# Differential Hall profiling: the surface-depletion correction

The layer-stripping formulas assign the change in two sheet quantities to the slab that was removed. This presumes that stripping leaves the carriers in the remaining material where they were. A depleted layer under the surface moves inward at each step and breaks that premise. These notes locate the premise in the derivation, drop it, and evaluate the correction for a model implanted silicon junction thinned by anodic oxidation.

## 1. Conventions and sheet quantities

- Depth $z$ is measured from the original surface. After a thickness $s$ of silicon has been consumed, the surface lies at $z=s$.
- The layer is n-type and laterally uniform. A junction isolates it from a p-type substrate. Conduction ends at $z_b$, the upper edge of the junction's depletion region, taken as independent of $s$.
- $e>0$ is the elementary charge. The mobility $\mu$ and the sheet Hall coefficient $R_{Hs}$ are magnitudes, so the negative Hall sign of electrons is divided out.
- The carriers at each depth are modelled with a single relaxation time and an isotropic effective mass. The Hall factor is then one.
- The magnetic field $B$ is normal to the sheet and weak, $\mu B\to0$.
- $\Delta$ means the value before a step minus the value after it. A prime is a derivative with respect to the argument.

At electron density $n$, the Drude conductivities along and across the in-plane electric field are

$$\sigma_\parallel=\frac{en\mu}{1+\mu^2B^2},\qquad \sigma_\perp=\frac{en\mu^2B}{1+\mu^2B^2}.$$

Take the sheet to be wide compared with its thickness, with the same in-plane field at all depths. The currents of the sublayers then add, and so do their conductivities. To first order in $B$ the two sheet conductances are $G_s$ and $BH$, with

$$G_s=e\int_s^{z_b} n\mu\,dz,\qquad H=e\int_s^{z_b} n\mu^2\,dz. \tag{1}$$

Inverting the sheet conductance tensor gives the Hall resistance $BH/(G_s^2+B^2H^2)$. Its weak-field limit defines $R_{Hs}B$, so

$$H=R_{Hs}G_s^2. \tag{2}$$

Both $G_s$ and $H$ follow from measurement, and by (1) both are sums over sublayers.

## 2. The stripping formulas and the premise behind them

Remove a slab of thickness $t$ in which $n$ and $\mu$ are uniform. If the integrands of (1) are unchanged below the slab,

$$\Delta G_s=en\mu t,\qquad \Delta H=en\mu^2t.$$

Solving for the two unknowns,

$$\mu=\frac{\Delta H}{\Delta G_s},\qquad n=\frac{(\Delta G_s)^2}{e\,t\,\Delta H}. \tag{3}$$

For a general sample, let (3) define the *apparent* mobility $\mu_a$ and density $n_a$, assigned to the surface position at mid-step. As $t\to0$, $\Delta G_s\to-tG_s'$ and $\Delta H\to-tH'$, so

$$\mu_a(s)=\frac{H'}{G_s'},\qquad n_a(s)=-\frac{(G_s')^2}{eH'}. \tag{4}$$

Now allow the density at depth $z$ to depend on where the surface is, $n=n(z;s)$. The mobility remains a fixed function $\mu(z)$. Leibniz's rule applied to (1) gives

$$G_s'=-e\,n(s;s)\,\mu(s)+e\int_s^{z_b}\frac{\partial n}{\partial s}\,\mu\,dz, \tag{5}$$

and the same for $H'$ with $\mu^2$ in place of $\mu$. The first term counts the carriers in the removed slab. The second counts the rearrangement of carriers below it.

**The premise is $\partial n/\partial s=0$.** It removes the second term, and (4) then returns $n$ and $\mu$ at $z=s$. Under a depleted surface the first term vanishes instead, because the removed slab holds no carriers. The whole signal then comes from the term that was dropped.

## 3. Dropping the premise

### Model

1. The net ionised donor density $N(z)>0$ is smooth, and stripping does not move the donors.
2. The depletion approximation holds: $n=0$ for $s<z<z_d$, and $n=N(z)$ for $z_d<z<z_b$.
3. Each cycle of oxidation and oxide removal leaves the same band bending $\phi>0$ at the surface.
4. The permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ is uniform.

Write the depletion width and the depleted donor number per area as

$$W=z_d-s,\qquad Q=\int_s^{z_d}N\,dz.$$

### What the measurement returns

The integrals (1) now start at $z_d(s)$:

$$G_s=e\int_{z_d}^{z_b}N\mu\,dz,\qquad H=e\int_{z_d}^{z_b}N\mu^2\,dz. \tag{6}$$

Their derivatives are $G_s'=-eN(z_d)\mu(z_d)z_d'$ and $H'=-eN(z_d)\mu(z_d)^2z_d'$. Insert these in (4):

$$\mu_a(s)=\mu(z_d),\qquad n_a(s)=N(z_d)\,z_d'. \tag{7}$$

The slab that stops conducting lies between the old and the new depletion edge. This causes two errors:

- **Depth.** The slab lies at $z_d$, but is reported at $s$. This affects both $\mu_a$ and $n_a$.
- **Thickness.** The slab is $z_d'\,t$ thick, but (3) divides by $t$. This affects $n_a$ and cancels from $\mu_a$.

Equation (7) is already the limit $t\to0$, so finer steps remove neither error.

### Motion of the depletion edge

In the depleted layer the potential obeys Poisson's equation, $\psi''=-eN/\varepsilon$, with $\psi'(z_d)=0$. One integration gives

$$\psi'(z)=\frac{e}{\varepsilon}\int_z^{z_d}N(y)\,dy.$$

Integrate again from $s$ to $z_d$ and exchange the order of integration. With $\phi=\psi(z_d)-\psi(s)$,

$$\frac{\varepsilon\phi}{e}=\int_s^{z_d}(z-s)\,N(z)\,dz. \tag{8}$$

The right side increases with $z_d$, so (8) fixes a single edge for each $s$.

Differentiate (8) with respect to $s$ at constant $\phi$. The upper limit contributes $WN(z_d)z_d'$. The lower limit contributes nothing, since the integrand vanishes there. The explicit $s$ in the integrand contributes $-Q$. Hence

$$W\,N(z_d)\,z_d'=Q. \tag{9}$$

Combining (7) and (9),

$$\boxed{\;n_a(s)=\frac{Q}{W}=\frac1W\int_s^{s+W}N\,dz,\qquad \mu_a(s)=\mu(s+W)\;} \tag{10}$$

The apparent density is the **mean** of $N$ over the depleted layer. The apparent mobility is the value at its **inner edge**. No expansion in $W$ has been made. For uniform $N$ and $\mu$, (10) returns the true values whatever the depletion width, so the error is a gradient effect.

## 4. The first correction

Let $\ell=\ln N$, with derivatives taken at $z=s$. Define the depletion width of a uniform sample with the local doping,

$$W_0=\sqrt{\frac{2\varepsilon\phi}{eN(s)}}. \tag{11}$$

Suppose that $\ell$ and $\ln\mu$ vary on a length $L\gg W_0$, so that their $k$-th derivatives are of order $L^{-k}$. The expansion parameter is $W_0/L$. At a distance $u$ below the surface,

$$N(s+u)=N(s)\left[1+\ell'u+\tfrac12\left(\ell''+\ell'^2\right)u^2+\dots\right].$$

**Step 1: the width.** Equation (8) becomes

$$W_0^2=W^2\left[1+\tfrac23\ell'W+\dots\right],$$

and iteration gives

$$W=W_0\left[1-\tfrac13\ell'W_0+\dots\right]. \tag{12}$$

**Step 2: the mean.** Equation (10) becomes

$$\frac{n_a}{N(s)}=1+\tfrac12\ell'W+\tfrac16\left(\ell''+\ell'^2\right)W^2+\dots$$

**Step 3: eliminate $W$.** Inserting (12) in the linear term produces $-\ell'^2W_0^2/6$, which cancels the $\ell'^2$ part of the quadratic term. The result is

$$\boxed{\;\frac{n_a}{N(s)}=1+\delta_1+\delta_2+\dots,\qquad \delta_1=\tfrac12W_0\,\ell',\qquad \delta_2=\tfrac16W_0^2\,\ell''\;} \tag{13}$$

with a remainder of order $(W_0/L)^3$. For the mobility, (10) gives

$$\boxed{\;\frac{\mu_a}{\mu(s)}=1+W_0\,(\ln\mu)'+O\!\left(W_0^2/L^2\right)\;} \tag{14}$$

### Reading the result

**Origin of the factor 1/2.** The depth error multiplies the density by $N(z_d)/N(s)\approx1+\ell'W_0$. By (11), $W_0'=-\ell'W_0/2$, so the thickness error multiplies it by $z_d'\approx1-\ell'W_0/2$. The thickness error cancels half of the depth error.

**Sign.** To first order the density is overestimated where $N$ rises with depth and underestimated where it falls. At a maximum of $N$, $\delta_1$ vanishes and the leading error is $\delta_2\le0$.

**Two different shifts.** To first order, (13) and (14) read

$$n_a(s)=N\!\left(s+\tfrac12W_0\right),\qquad \mu_a(s)=\mu(s+W_0).$$

Both apparent profiles are displaced toward the surface, the mobility twice as far as the density.

**Mobility against density.** The two numbers from one step therefore belong to different depths. Suppose the mobility depends on depth through the doping, $\mu=m(N)$. Then, to first order,

$$\frac{\mu_a}{m(n_a)}=1+\frac{d\ln m}{d\ln N}\,\delta_1. \tag{15}$$

Since $\delta_1$ changes sign at the peak, a plot of $\mu_a$ against $n_a$ splits into two branches, one for each flank of the profile.

## 5. Size in an implanted silicon junction

### Model parameters

The model layer keeps its as-implanted shape, assumed Gaussian, and all its donors are taken as electrically active. The net donor density down to $z_b$ is

$$N=N_p\exp\!\left(-\tfrac12\xi^2\right),\qquad \xi=\frac{z-R_p}{\sigma},\qquad N_p=\frac{\Phi}{\sqrt{2\pi}\,\sigma}.$$

The mobility is assumed to follow a power law, $\mu=\mu_p(N/N_p)^{-\gamma}$.

| Assumed parameter | Value |
|---|---|
| Dose $\Phi$ | 10¹⁴ cm⁻² |
| Projected range $R_p$ | 100 nm |
| Straggle $\sigma$ | 40 nm |
| Lower edge of conduction $z_b$ | 220 nm |
| Band bending $\phi$ | 0.5 V |
| Mobility at the peak $\mu_p$ | 100 cm²/(V s) |
| Mobility exponent $\gamma$ | 0.25 |
| Silicon consumed per anodic cycle $t$ | 2 nm |

The static dielectric constant of silicon is $\varepsilon_r$ = 11.7 (300 K, compiled value, Ioffe Institute). All results below are those of this model.

The peak density is $N_p$ = 9.97 × 10¹⁸ cm⁻³. At that density (11) gives the width $W_p$ = 8.05 nm. The errors are governed by the ratio $\eta=W_p/\sigma$, here 0.201, for which

$$\eta^2=\frac{2\sqrt{2\pi}\,\varepsilon\phi}{e\,\Phi\,\sigma}. \tag{16}$$

### Formulas for the Gaussian

From here on $\xi$ is evaluated at the surface, $\xi=(s-R_p)/\sigma$. Then $\ell'=-\xi/\sigma$, $\ell''=-1/\sigma^2$ and $W_0=W_p\exp(\xi^2/4)$. Equation (13) gives

$$\delta_1=-\frac{\eta}{2}\,\xi\exp\!\left(\tfrac14\xi^2\right),\qquad \delta_2=-\frac{\eta^2}{6}\exp\!\left(\tfrac12\xi^2\right). \tag{17}$$

By (14), the first-order relative error of the mobility is $-2\gamma\delta_1$.

For the unexpanded result, put $w=W/\sigma$ and $q=Q/(N_p\sigma)$. Then

$$q=\sqrt{\frac\pi2}\left[\operatorname{erf}\frac{\xi+w}{\sqrt2}-\operatorname{erf}\frac{\xi}{\sqrt2}\right],$$

and (8) becomes

$$\exp\!\left(-\tfrac12\xi^2\right)-\exp\!\left(-\tfrac12(\xi+w)^2\right)-\xi q=\tfrac12\eta^2. \tag{18}$$

Solve (18) numerically for $w$. Equation (10) then gives

$$\frac{n_a}{N(s)}=\frac qw\exp\!\left(\tfrac12\xi^2\right),\qquad \frac{\mu_a}{\mu(s)}=\exp\!\left[\tfrac12\gamma\left((\xi+w)^2-\xi^2\right)\right].$$

### Error of the density

The last column is the unexpanded $n_a/N-1$.

| $s$ (nm) | $N(s)$ (cm⁻³) | $W$ (nm) | $\delta_1$ (%) | $\delta_1+\delta_2$ (%) | Unexpanded (%) |
|---|---|---|---|---|---|
| 20 | 1.35 × 10¹⁸ | 16.8 | 54.7 | 49.7 | 51.2 |
| 60 | 6.05 × 10¹⁸ | 9.6 | 12.9 | 11.8 | 11.9 |
| 100 | 9.97 × 10¹⁸ | 8.1 | 0 | -0.7 | -0.7 |
| 140 | 6.05 × 10¹⁸ | 11.5 | -12.9 | -14.0 | -14.2 |
| 160 | 3.24 × 10¹⁸ | 18.0 | -26.5 | -28.6 | -29.3 |

At the peak the error is below one percent. One straggle to either side it exceeds ten percent. The two terms of (17) reproduce the unexpanded error to within two percentage points in each row. To first order the apparent peak lies $W_p/2$ = 4.03 nm too shallow.

By (16) and (17), $\delta_1\propto\sqrt{\phi/(\Phi\sigma)}$ at fixed $\xi$. A tenfold dose lowers its magnitude at $\xi=\pm1$ from 12.9 % to 4.1 %.

### Error of the mobility

The last column is the unexpanded $\mu_a/\mu-1$.

| $s$ (nm) | $\xi$ | $-2\gamma\delta_1$ (%) | Unexpanded (%) |
|---|---|---|---|
| 20 | -2.0 | -27.4 | -17.1 |
| 60 | -1.0 | -6.5 | -5.1 |
| 100 | 0 | 0 | 0.5 |
| 140 | 1.0 | 6.5 | 8.5 |
| 160 | 1.5 | 13.2 | 21.4 |

On both flanks the mobility error has the sign opposite to the density error, because the model mobility falls as the doping rises. By (15), the two branches of $\mu_a$ against $n_a$ depart from $m(n_a)$ by $-\gamma\delta_1$. This is -3.2 % at $\xi=-1$ and +3.2 % at $\xi=1$.

### One anodic step in full

Take the step of thickness $t$ centred on $s$ = 140 nm. Find $z_d$ before and after it from (18), then evaluate (6) and (2).

| | $G_s$ (S) | $R_{Hs}$ (m²/C) |
|---|---|---|
| Before | 2.4687 × 10⁻⁴ | 63.226 |
| After | 2.2640 × 10⁻⁴ | 70.262 |

The stripping formulas (3) turn these readings into $n_a$ = 5.19 × 10¹⁸ cm⁻³ and $\mu_a$ = 123 cm²/(V s). The true values at mid-step are 6.05 × 10¹⁸ cm⁻³ and 113 cm²/(V s).

The surface advances by 2 nm in this step, while the depletion edge advances by 2.38 nm. The finite-step values agree with the limit (10) to better than one part in a thousand. The discrepancy with the true values is thus due to depletion rather than to the step size.

### Integrated density and end of the profile

Conduction stops when $z_d$ reaches $z_b$. From (18) this happens at $s_{\max}$ = 178 nm, with 42.3 nm of the layer still standing above $z_b$.

By (7), $n_a\,ds=N(z_d)\,dz_d$. Therefore

$$\int_0^{s_{\max}}n_a\,ds=\int_{z_d(0)}^{z_b}N\,dz=\int_0^{z_b}N\,dz-Q(0). \tag{19}$$

The integrated apparent profile falls short by the donors that were depleted before the first step. Here $Q(0)$ = 2.23 × 10¹² cm⁻², or 2.2 % of the dose. The local errors on the two flanks have opposite signs and largely cancel in the integral.

## 6. Correcting the data

The width $W_0$ contains the unknown $N(s)$. Replace it by a width computed from the measured density,

$$W_a=\sqrt{\frac{2\varepsilon\phi}{e\,n_a}}=W_0\left[1-\tfrac14\ell'W_0+\dots\right], \tag{20}$$

where the expansion follows from (13).

**Rule: plot $n_a$ at depth $s+W_a/2$ and $\mu_a$ at depth $s+W_a$.**

To find what error remains, expand both densities to second order:

$$\ln\frac{n_a}{N(s)}=\tfrac12\ell'W_0-\tfrac18\ell'^2W_0^2+\tfrac16\ell''W_0^2,$$

$$\ln\frac{N(s+W_a/2)}{N(s)}=\tfrac12\ell'W_0-\tfrac18\ell'^2W_0^2+\tfrac18\ell''W_0^2.$$

The first two terms agree. For the mobility, (12) and (20) give $W-W_a=-\ell'W_0^2/12$. The remaining errors are of second order:

$$\frac{n_a}{N(s+W_a/2)}=1+\frac{W_0^2\,\ell''}{24}+\dots,\qquad \frac{\mu_a}{\mu(s+W_a)}=1-\frac{W_0^2\,\ell'\,(\ln\mu)'}{12}+\dots \tag{21}$$

Apply the rule to the unexpanded values at the five tabulated depths. The largest density error in magnitude drops from 51.2 % to 0.9 %. The largest mobility error drops from 21.4 % to 1.4 %.

The removed thickness $s$ runs from 20 to 160 nm in the plot, which shows the density error of the model implant at fixed $\phi$ = 0.5 V, before and after the rule is applied. The uncorrected error changes sign just before the peak and grows on both flanks; $\delta_1$ gives its shape, and $\delta_1+\delta_2$ follows it closely. Assigned to the depth $s+W_a/2$, the same values of $n_a$ stay within about 0.9 % of the true density over this whole range.

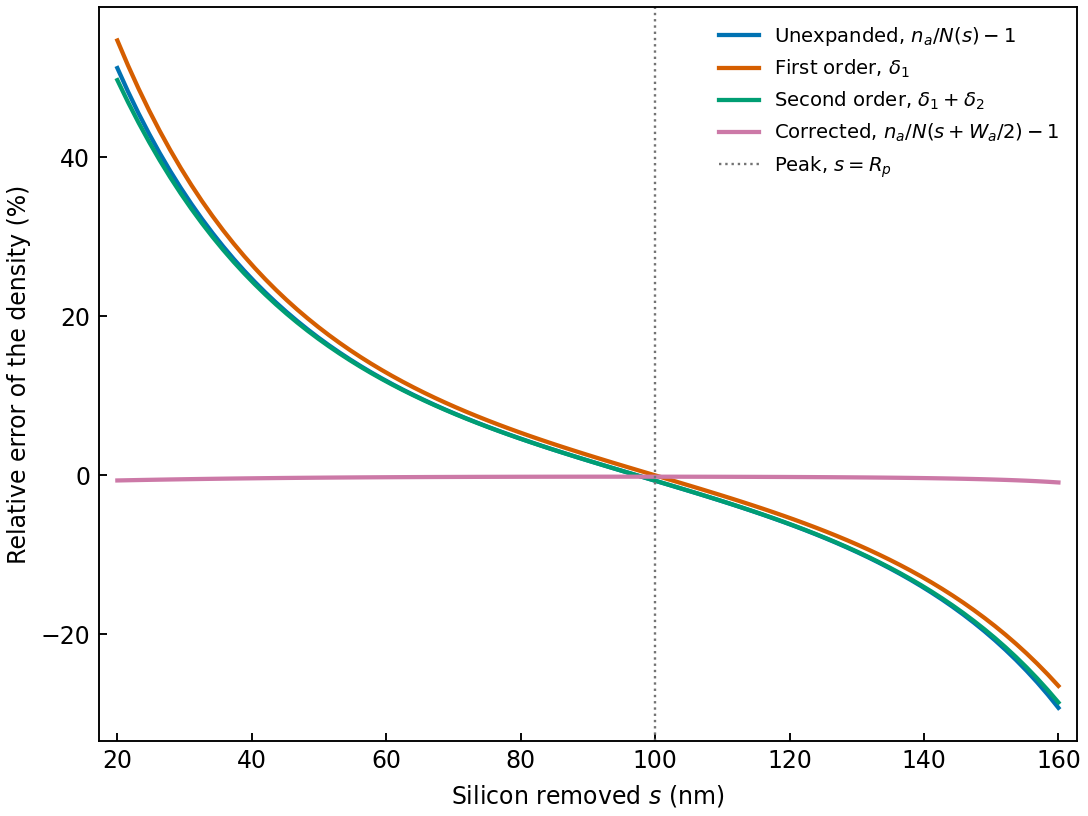

## 7. Role of the surface condition

Equation (7) did not use the constancy of $\phi$. Neither does the derivative of $Q$, which is $Q'=N(z_d)z_d'-N(s)$. Together they give

$$n_a(s)=N(s)+Q'(s). \tag{22}$$

The density error equals the rate at which the depleted donor number changes with stripping.

**Fixed surface charge.** If each cycle reproduces the surface charge instead of the band bending, neutrality holds $Q$ constant. Then $n_a=N(s)$, and the density needs no shift. The mobility is still $\mu(s+W)$. The density rule of Section 6 is therefore tied to the premise of constant $\phi$.

**Varying band bending.** If $\phi$ depends on $s$, differentiating (8) adds $\varepsilon\phi'/e$ to the right side of (9), and

$$n_a=\frac QW+\frac{\varepsilon\,\phi'}{eW}. \tag{23}$$

Let $\phi$ rise by $\delta\phi\ll\phi$ during one step, so that $\phi'\approx\delta\phi/t$. With $W\approx W_0$ and $\varepsilon\phi/e=NW_0^2/2$, the density from that step changes by

$$\frac{\delta n_a}{N}\approx\frac{W_0}{2t}\,\frac{\delta\phi}{\phi}. \tag{24}$$

This term needs no doping gradient. For a given $\delta\phi$ per cycle, it grows as the step is made thinner. At the peak of the model profile, an assumed rise of $\delta\phi$ = 10 mV in one anodic cycle raises the apparent density by 4.0 %. That exceeds the magnitude of the constant-$\phi$ error at the same depth, 0.7 %.